# Wegner corrections to scaling and effective exponents

## Problem

A lattice system in $d$ dimensions has a line of continuous transitions labelled by a parameter $\lambda$. Let $t=(T-T_c)/T_c$ at fixed $\lambda$. The ordering field $h$ and the free energy per site $f$ are measured in units of $k_BT$. The susceptibility $\chi=-\partial^2f/\partial h^2$ and the correlation length $\xi$ are taken at $h\to0^+$. The labels $\pm$ refer to $t>0$ and $t<0$. The premises are as follows.

**P1 (scaling fields).** The critical line flows to one fixed point of a renormalisation transformation with length factor $b$. There are coordinates $u_t,u_h,u,v$, called scaling fields, that vanish at the fixed point and transform as

$$u_t\to b^{1/\nu}u_t,\quad u_h\to b^{y_h}u_h,\quad u\to b^{-\omega}u,\quad v\to b^{-\omega_2}v, \tag{1}$$

with $\nu>0$, $y_h>0$ and $0<\omega<\omega_2$. Thus $u$ is the leading irrelevant field and $v$ the next one.

**P2 (smoothness and symmetry).** The scaling fields are smooth functions of $t$, $h$ and $\lambda$. The field $u_h$ is odd in $h$ and the other three are even:

$$\begin{aligned}u_t&=c_t\,t+O(t^2,h^2), & u_h&=c_h\,h\,[1+O(t,h^2)],\\ u&=u_0+O(t,h^2), & v&=v_0+O(t,h^2).\end{aligned} \tag{2}$$

The coefficients $c_t>0$, $c_h>0$, $u_0$ and $v_0$ depend on $\lambda$ and on the microscopic system.

**P3 (homogeneity).** The free energy is the sum of a smooth part $f_{\rm reg}$ and a singular part $f_s$, and

$$\begin{aligned}f_s(u_t,u_h,u,v)&=b^{-d}f_s(b^{1/\nu}u_t,\,b^{y_h}u_h,\,b^{-\omega}u,\,b^{-\omega_2}v),\\ \xi(u_t,u_h,u,v)&=b\,\xi(b^{1/\nu}u_t,\,b^{y_h}u_h,\,b^{-\omega}u,\,b^{-\omega_2}v).\end{aligned} \tag{3}$$

Up to constant factors, these functions of the scaling fields are the same for all systems that flow to the fixed point. A quantity is called *universal* if it has the same value for all these systems.

**P4 (no dangerous irrelevant field).** At $u_t=\pm1$ and $u_h\to0^+$, the functions $f_s$, $\partial^2f_s/\partial u_h^2$ and $\xi$ are smooth in $u$ and $v$ around $u=v=0$. The last two do not vanish there.

**P5 (order of the exponents).** With $\Delta_1=\omega\nu$, $\Delta_2=\omega_2\nu$ and $\gamma=(2y_h-d)\nu$, the inequalities $\Delta_1<1$, $\gamma>1$ and $d\nu>1$ hold.

**Tasks.**

- (a) Find how the irrelevant fields enter the scaling forms.
- (b) Derive the leading corrections to $\chi$ and $\xi$.
- (c) Show that ratios of correction amplitudes are universal.
- (d) Derive the effective exponents.
- (e) Show that one tuning of $\lambda$ removes the leading correction from both $\chi$ and $\xi$.
- (f) Carry out this tuning for the Blume–Capel model, treated by a truncated one-loop flow.

## Solution

### (a) Scaling forms

Equation (3) holds for any $b$, so we may choose $b=|u_t|^{-\nu}$. The first argument on the right then becomes $\pm1$, and

$$f_s=|u_t|^{d\nu}\,\Phi_\pm(z,x,x_2),\qquad \xi=|u_t|^{-\nu}\,Y_\pm(x,x_2). \tag{4}$$

Here $\Phi_\pm(z,x,x_2)=f_s(\pm1,z,x,x_2)$ and $Y_\pm(x,x_2)=\xi(\pm1,0^+,x,x_2)$, with the arguments

$$z=u_h|u_t|^{-y_h\nu},\qquad x=u\,|u_t|^{\omega\nu},\qquad x_2=v\,|u_t|^{\omega_2\nu}.$$

At $h=0$, inserting (2) gives

$$x=u_0\,(c_t|t|)^{\Delta_1}+O(|t|^{1+\Delta_1}),\qquad x_2=v_0\,(c_t|t|)^{\Delta_2}+O(|t|^{1+\Delta_2}). \tag{5}$$

The field $u$ need not be small at the critical point. It enters through the combination $x$, which tends to zero as $t\to0$ because $\Delta_1=\omega\nu>0$. An expansion in $x$ and $x_2$ is therefore an expansion about the critical point.

### (b) The corrections to the susceptibility and the correlation length

By the symmetry in P2, the first $h$-derivatives of $u_t$, $u$ and $v$ vanish at $h=0$, and so does the second $h$-derivative of $u_h$. The chain rule leaves

$$\chi=-\left(\frac{\partial u_h}{\partial h}\right)^2\frac{\partial^2f_s}{\partial u_h^2}-\sum_{k=u_t,u,v}\frac{\partial^2k}{\partial h^2}\,\frac{\partial f_s}{\partial k}-\frac{\partial^2f_{\rm reg}}{\partial h^2}.$$

Each derivative with respect to $u_h$ brings a factor $|u_t|^{-y_h\nu}$. The first term therefore scales as $|u_t|^{d\nu-2y_h\nu}=|u_t|^{-\gamma}$.

By (4), the three terms of the sum are of order $|t|^{d\nu-1}$, $|t|^{d\nu+\Delta_1}$ and $|t|^{d\nu+\Delta_2}$. They are bounded because $d\nu>1$, and the regular term is bounded too. Relative to the first term they are all $O(|t|^\gamma)$, which is contained in $O(t)$ because $\gamma>1$.

The higher terms of $u_t$ and $u_h$ in (2) change the prefactor of the first term by a further relative amount $O(t)$. With $X_\pm(x,x_2)=-\partial_z^2\Phi_\pm(0^+,x,x_2)$ we obtain

$$\chi=c_h^2\,(c_t|t|)^{-\gamma}\,X_\pm(x,x_2)\,[1+O(t)]. \tag{6}$$

P4 permits a Taylor expansion:

$$X_\pm(x,x_2)=X_\pm(0,0)\left[1+A_\chi^\pm x+B_\chi^\pm x^2+O(x^3,x_2)\right].$$

The coefficients are $A_\chi^\pm=\partial_xX_\pm/X_\pm$ and $B_\chi^\pm=\partial_x^2X_\pm/(2X_\pm)$, evaluated at $x=x_2=0$. Substituting (5) gives the **Wegner expansion**

$$\boxed{\chi=C_\pm|t|^{-\gamma}\left[1+a_\chi^\pm|t|^{\Delta_1}+O(|t|^{\Delta'})\right]} \tag{7}$$

with

$$C_\pm=c_h^2c_t^{-\gamma}X_\pm(0,0),\qquad a_\chi^\pm=u_0\,c_t^{\Delta_1}A_\chi^\pm,\qquad \Delta'=\min(2\Delta_1,\Delta_2,1). \tag{8}$$

The three entries of $\Delta'$ come from the second order in $u$, the first order in $v$ and the $O(t)$ terms of (6). Each exceeds $\Delta_1$, by P1 and P5, so the term shown in (7) is the leading correction whenever $a_\chi^\pm\neq0$. The second-order term in $u$ is $q_\chi^\pm|t|^{2\Delta_1}$, with $q_\chi^\pm=u_0^2c_t^{2\Delta_1}B_\chi^\pm$.

The same expansion of $Y_\pm$, with $A_\xi^\pm=\partial_xY_\pm/Y_\pm$ at the origin, gives

$$\xi=\xi_0^\pm|t|^{-\nu}\left[1+a_\xi^\pm|t|^{\Delta_1}+O(|t|^{\Delta'})\right],\qquad a_\xi^\pm=u_0\,c_t^{\Delta_1}A_\xi^\pm, \tag{9}$$

where $\xi_0^\pm=c_t^{-\nu}Y_\pm(0,0)$. The correction exponent is the same for both quantities and on both sides of the transition.

### (c) Universal ratios

Each amplitude $a$ in (8) and (9) is a product of two factors. The factor $u_0c_t^{\Delta_1}$ belongs to the microscopic system and is common to all the amplitudes. The factor $A$ is a logarithmic derivative of a scaling function, so constant prefactors drop out of it, and by P3 it belongs to the fixed point. For $u_0\neq0$ and nonzero denominators the common factor cancels:

$$\boxed{\frac{a_\chi^\pm}{a_\xi^\pm}=\frac{A_\chi^\pm}{A_\xi^\pm},\qquad \frac{a_\chi^+}{a_\chi^-}=\frac{A_\chi^+}{A_\chi^-},\qquad \frac{q_\chi^\pm}{(a_\chi^\pm)^2}=\frac{B_\chi^\pm}{(A_\chi^\pm)^2}} \tag{10}$$

It remains to check the normalisation of the scaling fields, which (1) leaves free. Replacing $u$ by $\kappa u$ and $u_t$ by $\mu u_t$, with $\kappa\neq0$ and $\mu>0$, multiplies $x$ by $\kappa\mu^{\Delta_1}$. Every $A$ is then divided by this factor and every $B$ by its square, so the ratios (10) are unchanged. They are therefore universal. A single amplitude is proportional to $u_0$ and changes, in size and in sign, with the system.

### (d) Effective exponents

Define the effective exponents as the local slopes

$$\gamma_{\rm eff}=-\frac{d\ln\chi}{d\ln|t|},\qquad \nu_{\rm eff}=-\frac{d\ln\xi}{d\ln|t|}.$$

The logarithm of (7) is

$$\ln\chi=\ln C_\pm-\gamma\ln|t|+a_\chi^\pm|t|^{\Delta_1}+O(|t|^{\Delta'}).$$

The operator $d/d\ln|t|$ multiplies a power $|t|^s$ by $s$. The remainder is a smooth function of positive powers of $|t|$, so it keeps its order under this operator. Treating (9) in the same way, we find

$$\boxed{\begin{aligned}\gamma_{\rm eff}&=\gamma-a_\chi^\pm\Delta_1|t|^{\Delta_1}+O(|t|^{\Delta'}),\\ \nu_{\rm eff}&=\nu-a_\xi^\pm\Delta_1|t|^{\Delta_1}+O(|t|^{\Delta'}).\end{aligned}} \tag{11}$$

The next order in $u$ follows from $\ln(1+as+qs^2)=as+(q-a^2/2)s^2+O(s^3)$ with $s=|t|^{\Delta_1}$. Dropping the labels $\pm$, it adds to $\gamma_{\rm eff}$ the term

$$-\Delta_1\,(2q_\chi-a_\chi^2)\,|t|^{2\Delta_1}. \tag{12}$$

Equation (11) has three consequences.

1. As $t\to0$, $\gamma_{\rm eff}$ approaches $\gamma$ from below if $a_\chi>0$ and from above if $a_\chi<0$.
2. The quotient $(\gamma_{\rm eff}-\gamma)/(\nu_{\rm eff}-\nu)$ tends to the universal ratio $a_\chi/a_\xi$.
3. To first order in the correction, $|\gamma_{\rm eff}-\gamma|$ is below a tolerance $\delta$ for $|t|<t_\delta$, where

$$t_\delta=\left(\frac{\delta}{|a_\chi|\,\Delta_1}\right)^{1/\Delta_1}. \tag{13}$$

Since $\Delta_1<1$, this window shrinks faster than in proportion to $\delta$.

### (e) Tuning the leading correction to zero

Suppose that $u_0(\lambda)$ changes sign along the critical line. It is continuous by P2, so it vanishes at some $\lambda^*$. By (8) and (9), the amplitudes $a_\chi^\pm$, $a_\xi^\pm$ and $q_\chi^\pm$ all vanish there, as does every higher term that carries a power of $u_0$.

By (5), what remains of $x$ at $\lambda^*$ is $O(|t|^{1+\Delta_1})$, which is contained in $O(t)$. Hence

$$\gamma_{\rm eff}=\gamma+O\!\left(|t|^{\min(\Delta_2,1)}\right)\qquad\text{at }\lambda=\lambda^*.$$

The exponents $\gamma$, $\nu$ and $\omega$ are unchanged, because they belong to the fixed point and the tuning does not move it.

Conversely, if $A_\chi^+\neq0$, then $a_\chi^+=0$ implies $u_0=0$. A value of $\lambda^*$ located from the susceptibility above $T_c$ therefore removes the leading correction from $\chi$ and $\xi$ on both sides of the transition.

### (f) Illustration: the Blume–Capel model

Take spins $s_i\in\{-1,0,1\}$ on a simple cubic lattice of unit spacing, with

$$\frac{\mathcal H}{k_BT}=-K\sum_{\langle ij\rangle}s_is_j+D\sum_is_i^2-h\sum_is_i .$$

The first sum runs over nearest-neighbour bonds, and $K\propto1/T$. The reduced crystal field $D$ is held fixed as $T$ varies and plays the part of $\lambda$. The limit $D\to-\infty$ excludes $s_i=0$ and gives the Ising model.

Steps 1 and 2 define a flow model for this system. The exponents and numbers that follow are those of the flow model.

**Step 1: the bare quartic coupling.** An isolated spin is nonzero with probability $p=1/(1+e^D/2)$. In a local field $\theta$ its cumulant generating function is $W=\ln(1-p+p\cosh\theta)$, so its mean is

$$m=W'(\theta)=p\,\theta+\tfrac16\,(p-3p^2)\,\theta^3+O(\theta^5).$$

Inverting the series gives $\theta=m/p+(3p-1)m^3/(6p^3)+O(m^5)$. The Legendre transform $\Gamma(m)$ of $W$ obeys $\Gamma'=\theta$, so

$$\Gamma(m)=\frac{m^2}{2p}+\frac{3p-1}{24p^3}\,m^4+O(m^6).$$

At $h=0$ the mean-field free energy of independent spins with means $m_i$ is, up to a constant, $\sum_i\Gamma(m_i)-K\sum_{\langle ij\rangle}m_im_j$. Write $-m_im_j=\tfrac12(m_i-m_j)^2-\tfrac12(m_i^2+m_j^2)$ and note that each site has six bonds. With $\phi=\sqrt K\,m$, and keeping the lowest order in gradients and the fourth order in $\phi$, the free-energy density is

$$\tfrac12(\nabla\phi)^2+V(\phi),\qquad V=\tfrac12r_0\phi^2+\tfrac1{24}w\,\phi^4,$$

$$r_0=\frac{1}{pK}-6,\qquad w=\frac{3p-1}{p^3K^2}.$$

The coefficient $r_0=6(K_0/K-1)$ vanishes at $K_0=1/(6p)$, and it equals six times the mean-field reduced temperature. We fix $w$ at its value for $K=K_0$:

$$w=36\left(3-\frac1p\right)=18\,(4-e^D). \tag{14}$$

We require $w>0$, that is $D<\ln4$.

**Step 2: the flow.** Wave numbers are cut off sharply at $\Lambda$, an assumed parameter of the model that we set to 3 inverse lattice spacings. Integrating out the shell $\Lambda e^{-dl}<k<\Lambda$ at one loop, about a uniform $\phi$, adds $(\Lambda^3dl/4\pi^2)\ln(\Lambda^2+V'')$ to $V$. The gradient term is kept fixed.

Introduce $U=2\pi^2V/\Lambda^3$ and $\psi=(2\pi^2/\Lambda)^{1/2}\phi$, and rescale lengths by $b=e^l$. Up to a constant,

$$\partial_lU=3U-\tfrac12\psi\,U'+\tfrac12\ln(1+U'').$$

Write $U=\tfrac12r\psi^2+\tfrac1{24}g\psi^4$, so that initially $r=r_0/\Lambda^2$ and $g=w/(2\pi^2\Lambda)$. Comparing the coefficients of $\psi^2$ and $\psi^4$ gives

$$\frac{dr}{dl}=2r+\frac{g}{2(1+r)},\qquad \frac{dg}{dl}=g-\frac{3g^2}{2(1+r)^2}.$$

The model keeps the terms up to second order in $r$ and $g$. The first equation becomes $dr/dl=(2-g/2)\,r+g/2$, which is linear in $r$. Its bounded solution is the critical trajectory, and the distance $\tau$ of $r$ from that trajectory obeys the homogeneous equation. Thus

$$\frac{d\tau}{dl}=\left(2-\frac g2\right)\tau,\qquad \frac{dg}{dl}=g-\frac32g^2. \tag{15}$$

With $t>0$ measured from the critical point of the flow, we take the initial values

$$\tau(0)=\frac{6t}{\Lambda^2}\le1,\qquad g(0)=g_0=\frac{9\,(4-e^D)}{\pi^2\Lambda}.$$

The flow is stopped at the scale $l^*$ where $\tau=1$. There the model is matched to a Gaussian theory, by setting $\xi=e^{l^*}/\Lambda$ and $\chi=\xi^2/K_0$.

**Step 3: scaling fields and the tuned point.** The nontrivial fixed point of (15) is $\tau=0$, $g^*=2/3$. Define

$$u=1-\frac{g^*}{g},\qquad u_t=\tau\left(\frac{g^*}{g}\right)^{1/3}=\tau\,(1-u)^{1/3}. \tag{16}$$

Differentiating along the flow gives

$$\frac{du}{dl}=\frac{g^*}{g}-1=-u,\qquad \frac{d\ln u_t}{dl}=2-\frac g2-\frac13\left(1-\frac32g\right)=\frac53 .$$

These are scaling fields in the sense of P1, with $\omega=1$ and $\nu=3/5$. It follows that $\Delta_1=3/5$, and $\chi\propto\xi^2$ gives $\gamma=6/5$. With $d\nu=9/5$, all the inequalities of P5 hold.

The initial values of (16) give the coefficients in (2):

$$u_0=\frac{e^{D^*}-e^D}{4-e^D},\qquad c_t=\frac{6}{\Lambda^2}(1-u_0)^{1/3},\qquad D^*=\ln\!\left(4-\frac{2\pi^2\Lambda}{27}\right). \tag{17}$$

Here $D^*$ is the solution of $g_0=g^*$, which exists for $\Lambda<54/\pi^2$. The field $u_0$ is positive for $D<D^*$ and negative for $D>D^*$, so it changes sign as part (e) requires.

**Step 4: scaling functions and amplitudes.** At $l^*$ we have $\tau=1$, and (16) reads

$$c_t\,t\;e^{5l^*/3}=\left(1-u_0e^{-l^*}\right)^{1/3}.$$

Put $Y=e^{l^*}(c_tt)^{3/5}$ and $x=u_0(c_tt)^{3/5}$, so that $\xi=(c_tt)^{-3/5}Y/\Lambda$ and $u_0e^{-l^*}=x/Y$. Cubing the condition gives $Y^5=1-x/Y$, or

$$Y^6-Y+x=0,\qquad Y(0)=1. \tag{18}$$

Insert $Y=1+y_1x+y_2x^2+\dots$. The first order gives $5y_1+1=0$ and the second gives $5y_2+15y_1^2=0$. Hence

$$Y=1-\frac x5-\frac{3x^2}{25}+\dots,\qquad X\propto Y^2=1-\frac{2x}{5}-\frac{x^2}{5}+\dots$$

We read off $A_\xi=-1/5$, $A_\chi=-2/5$ and $B_\chi=-1/5$. Equations (8) to (10) then give

$$a_\chi=-\frac25\,u_0\,c_t^{3/5},\qquad \frac{a_\chi}{a_\xi}=2,\qquad \frac{q_\chi}{a_\chi^2}=-\frac54 . \tag{19}$$

The amplitude depends on $D$ and $\Lambda$, while the two ratios depend on neither. Expanding (17) about $D^*$ gives, to first order in $D-D^*$,

$$a_\chi=\frac25\left(\frac{6}{\Lambda^2}\right)^{3/5}\frac{e^{D^*}}{4-e^{D^*}}\,(D-D^*).$$

**Step 5: the effective exponent without expansion.** Integrating the first equation of (15) up to $l^*$ gives

$$\ln\frac{6t}{\Lambda^2}+\int_0^{l^*}\left(2-\frac{g(l)}{2}\right)dl=0.$$

The coupling $g(l)$ stays between $g_0$ and $g^*$, both of which are below 4 for the assumed cutoff. The integrand is therefore positive and $l^*$ is unique. Differentiating with respect to $\ln t$ gives $dl^*/d\ln t=-1/[2-g(l^*)/2]$.

Now $\chi\propto e^{2l^*}$, and (16) and (18) give $g(l^*)=g^*/(1-x/Y)=2/(3Y^5)$. Therefore

$$\gamma_{\rm eff}=\frac{4}{4-g(l^*)}=\frac{6Y^5}{6Y^5-1}. \tag{20}$$

Its expansion is $\gamma_{\rm eff}=\tfrac65+\tfrac{6}{25}x\left(1+\tfrac75x+\dots\right)$. Since $a_\chi t^{\Delta_1}=-\tfrac25x$, the linear term reproduces (11) and the quadratic term reproduces (12).

**Step 6: numbers.** For the assumed cutoff, (17) gives $D^*$ = 0.592, and the slope of $a_\chi$ with respect to $D$ at that point is 0.258. The first table lists the amplitudes (19) and the window (13) for the tolerance $\delta$ = 0.001.

| $D$ | $g_0$ | $u_0$ | $a_\chi$ | $a_\xi$ | $t_\delta$ |
|---|---|---|---|---|---|
| $-\infty$ | 1.22 | 0.452 | −0.126 | −0.0628 | 7.4 × 10⁻⁴ |
| 0 | 0.912 | 0.269 | −0.0792 | −0.0396 | 0.0016 |
| $D^*$ | $2/3$ | 0 | 0 | 0 | no limit from (13) |
| 1 | 0.390 | −0.711 | 0.248 | 0.124 | 2.4 × 10⁻⁴ |

The second table compares $\gamma_{\rm eff}$ from the first-order formula (11) with the full expression (20), at $t_1$ = 0.01 and $t_2$ = 0.0001.

| $D$ | (11) at $t_1$ | (20) at $t_1$ | (11) at $t_2$ | (20) at $t_2$ |
|---|---|---|---|---|
| $-\infty$ | 1.20476 | 1.20489 | 1.20030 | 1.20030 |
| 0 | 1.20300 | 1.20305 | 1.20019 | 1.20019 |
| $D^*$ | $6/5$ | $6/5$ | $6/5$ | $6/5$ |
| 1 | 1.19060 | 1.19109 | 1.19941 | 1.19941 |

For $D$ = 1, the full shift $\gamma_{\rm eff}-\gamma$ divided by the first-order shift is 0.9482 at $t_1$ and 0.9966 at $t_2$. Including (12) predicts the quotient $1-\tfrac72a_\chi t^{\Delta_1}$, which is 0.9452 and 0.9965 at these two temperatures.

The effective exponent approaches $6/5$ from above for $D<D^*$ and from below for $D>D^*$. At $D^*$ = 0.592 the coupling starts at its fixed-point value, so $x=0$ and $Y=1$. Step 4 then gives $\xi=(c_tt)^{-3/5}/\Lambda$, and the matching of Step 2 gives $\chi=\xi^2/K_0$, with $K_0$ independent of $t$. The tuned model therefore has $\chi\propto t^{-6/5}$ and $\gamma_{\rm eff}=\gamma=6/5$ throughout $0<t\le\Lambda^2/6$.

The effective exponents of the untuned models close in on $\gamma=6/5$ from opposite sides as $t\to0$, while the tuned model stays on the horizontal line. The curves show the full expression (20) against $t$ for $D=-\infty$, $D$ = 0 and $D$ = 1, all at $\Lambda$ = 3. The first-order formula (11), drawn for the outer two, merges with (20) at small $t$; at larger $t$ it underestimates the size of the shift for $D=-\infty$ and overestimates it for $D$ = 1.

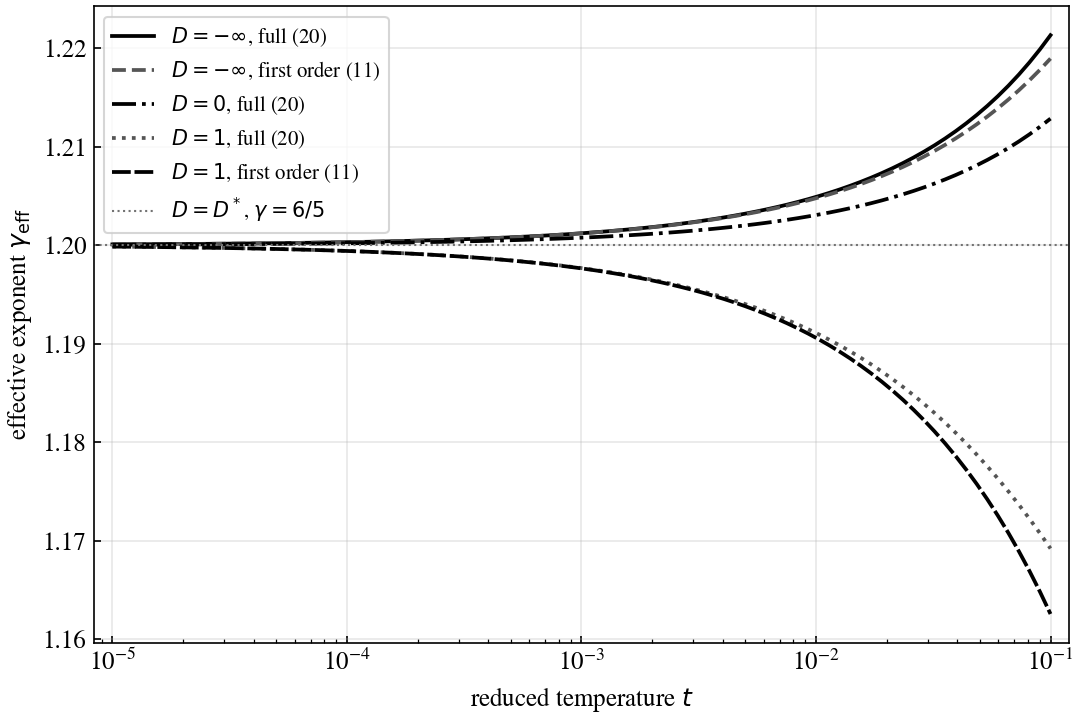

